# Reading a particle from its overlay spike

A particle trapped between wafer and chuck lifts the wafer locally during exposure. The bent top surface moves sideways, and the shift remains as an overlay error once the wafer lies flat again. From that error we infer the lift $w_0$ at the particle, the radius $a$ of the lifted zone and the bending stiffness $D$ of the wafer.

## Data

An isotropic plate of thickness $h=$ 625 µm stands in for a GaAs wafer. The net clamping pressure is $p=$ 80 kPa, with a standard error of 2 %. The first layer was printed on the flat wafer, the second with the particle present. The reading $u$ is the radial position of the first layer minus that of the second, outward positive, with all other overlay terms removed. The readings are made for this exercise and rounded.

| Reading | Distance from particle $r$ (mm) | $u$ (nm) |
|---|---|---|
| 1 | 1.5 | 51.3 |
| 2 | 4 | 14.4 |
| 3 | 2.5 | 40.2 |

Each $u$ has an independent standard error of 0.3 nm, rounding included. We take $h$ and the distances as exact. Readings 1 and 2 fix the parameters; reading 3 tests the model.

## Forward model

**Premises:** thin-plate (Kirchhoff) bending with small slopes, no stretching of the mid-plane, a point-like particle far from the wafer edge, and a flat, rigid chuck that pushes but does not pull.

Let $w(r)$ be the upward deflection and $x=r/a$. Away from the particle, $D\nabla^4w=-p$ for $x<1$. The axisymmetric solution that stays finite at the particle is

$$w=w_0+Bx^2+Cx^2\ln x-qx^4,\qquad q=\frac{pa^4}{64D}.$$

The plate is flat beyond $a$, so $w$ and its slope vanish at $x=1$. The chuck applies no concentrated moment there, so the curvature vanishes too:

$$w_0+B-q=0,\quad 2B+C-4q=0,\quad 2B+3C-12q=0.$$

The last two give $C=4q$ and $B=0$; the first then gives $q=w_0$. Hence

$$w=w_0\,(1-x^4+4x^2\ln x),\qquad a=\left(\frac{64Dw_0}{p}\right)^{1/4}.$$

The particle carries the force $32\pi Dw_0/a^2=\pi a^2p/2$, half the load on the lifted zone. The chuck carries the other half at the rim by pushing upward, as the premises require.

The top surface lies $h/2$ above the mid-plane and shifts by $u=-(h/2)\,dw/dr$:

$$u=\frac{2hw_0}{a}\,g(x),\qquad g(x)=x^3-x-2x\ln x.$$

## Inversion

The ratio of two readings does not contain $w_0$:

$$\frac{u_2}{u_1}=\frac{g(r_2/a)}{g(r_1/a)}.$$

To see that it fixes $a$, define the logarithmic slope

$$s(x)=\frac{d\ln g}{d\ln x}=1-\frac{2}{\Lambda-1},\qquad \Lambda=\frac{-2\ln x}{1-x^2}.$$

$\Lambda$ is the mean of $1/t$ over $x^2<t<1$. It falls as $x$ grows, so $s$ falls as well. With $s_i=s(r_i/a)$ and $r_1<r_2$, the logarithm of the ratio therefore changes with $\ln a$ at the rate $\Delta=s_1-s_2>0$. At most one $a>r_2$ fits.

Solving numerically gives $a=$ 5.57 mm. Then

- $w_0=u_1a/[2h\,g(r_1/a)]=$ 500.8 nm
- $D=pa^4/(64w_0)=$ 2.41 N m

This $D$ belongs to the exercise's plate; it is not a measured property of GaAs.

## Peak shift

The peak lies where $s=0$, that is, $3x^2-3-2\ln x=0$. The root inside the zone is $x_*=$ 0.244, and

$$u_{\max}=4x_*(1-x_*^2)\,\frac{hw_0}{a}.$$

The prefactor is 0.918, so the peak is 51.5 nm. Since $a\propto w_0^{1/4}$ at fixed $D$ and $p$, $u_{\max}\propto w_0^{3/4}$ at fixed $h$: halving the lift divides the spike by $2^{3/4}$.

## How errors carry through

Let $\delta_i$ be the small relative error of $u_i$, and $\delta_p$ that of $p$. Differentiating the logarithms of the inversion formulas gives, to first order,

$$\frac{\delta a}{a}=\frac{\delta_2-\delta_1}{\Delta},\qquad
\frac{\delta w_0}{w_0}=\frac{(1+s_1)\delta_2-(1+s_2)\delta_1}{\Delta},$$

$$\frac{\delta D}{D}=\delta_p+4\frac{\delta a}{a}-\frac{\delta w_0}{w_0}=\delta_p+\frac{(3-s_1)\delta_2-(3-s_2)\delta_1}{\Delta},$$

$$\frac{\delta u_{\max}}{u_{\max}}=\frac{s_1\delta_2-s_2\delta_1}{\Delta}.$$

Collect the terms in each $\delta_i$ before adding squares: $a$ and $w_0$ share the same reading errors. Here $s_1=$ −0.0926 and $s_2=$ −4.43.

| Quantity | Value | Standard error |
|---|---|---|
| $a$ (mm) | 5.57 | 0.03 |
| $w_0$ (nm) | 500.8 | 3.2 |
| $D$ (N m) | 2.41 | 0.06 |
| $u_{\max}$ (nm) | 51.5 | 0.3 |

If reading 1 sits at the peak, $s_1=0$ and $\delta u_{\max}/u_{\max}=\delta_1$: to first order, the error of reading 2 drops out of the peak shift.

## Test with the third reading

The fitted model predicts $u_3=$ 40.5 nm. The relative error of this prediction is $[(s_1-s_3)\delta_2-(s_2-s_3)\delta_1]/\Delta$. Combined with the error of reading 3 itself, it gives a standard error of 0.4 nm for the difference between reading and prediction. The actual difference, -0.3 nm, is smaller in magnitude, so reading 3 is consistent with the model.

Reading 3 falls almost on the curve fixed by readings 1 and 2, on the flank where the shift drops from its peak towards zero at the rim. The curve shows the fitted $u(r)$ for $h=$ 625 µm, $a=$ 5.57 mm and $w_0=$ 500.8 nm.

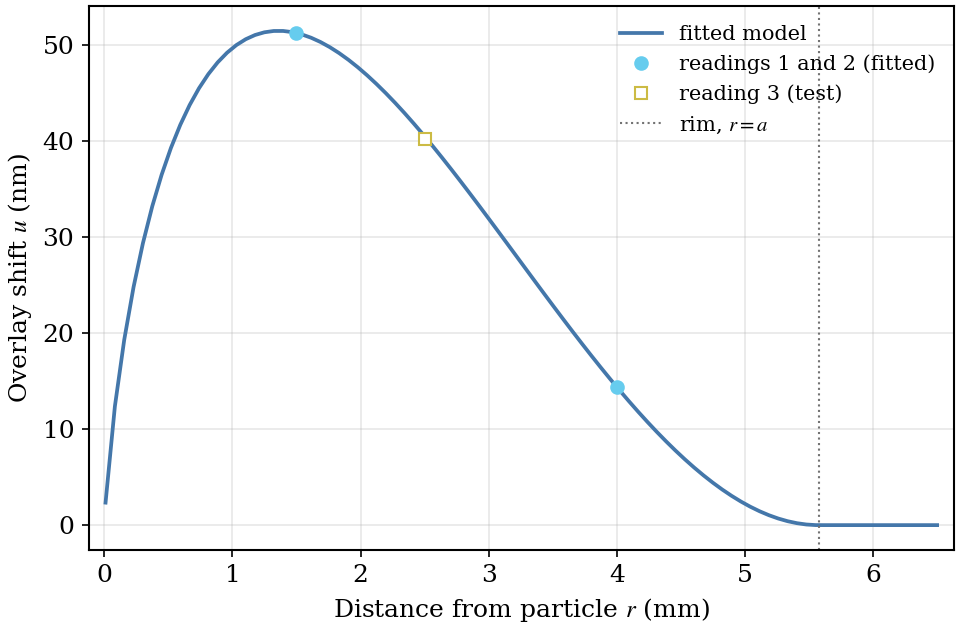

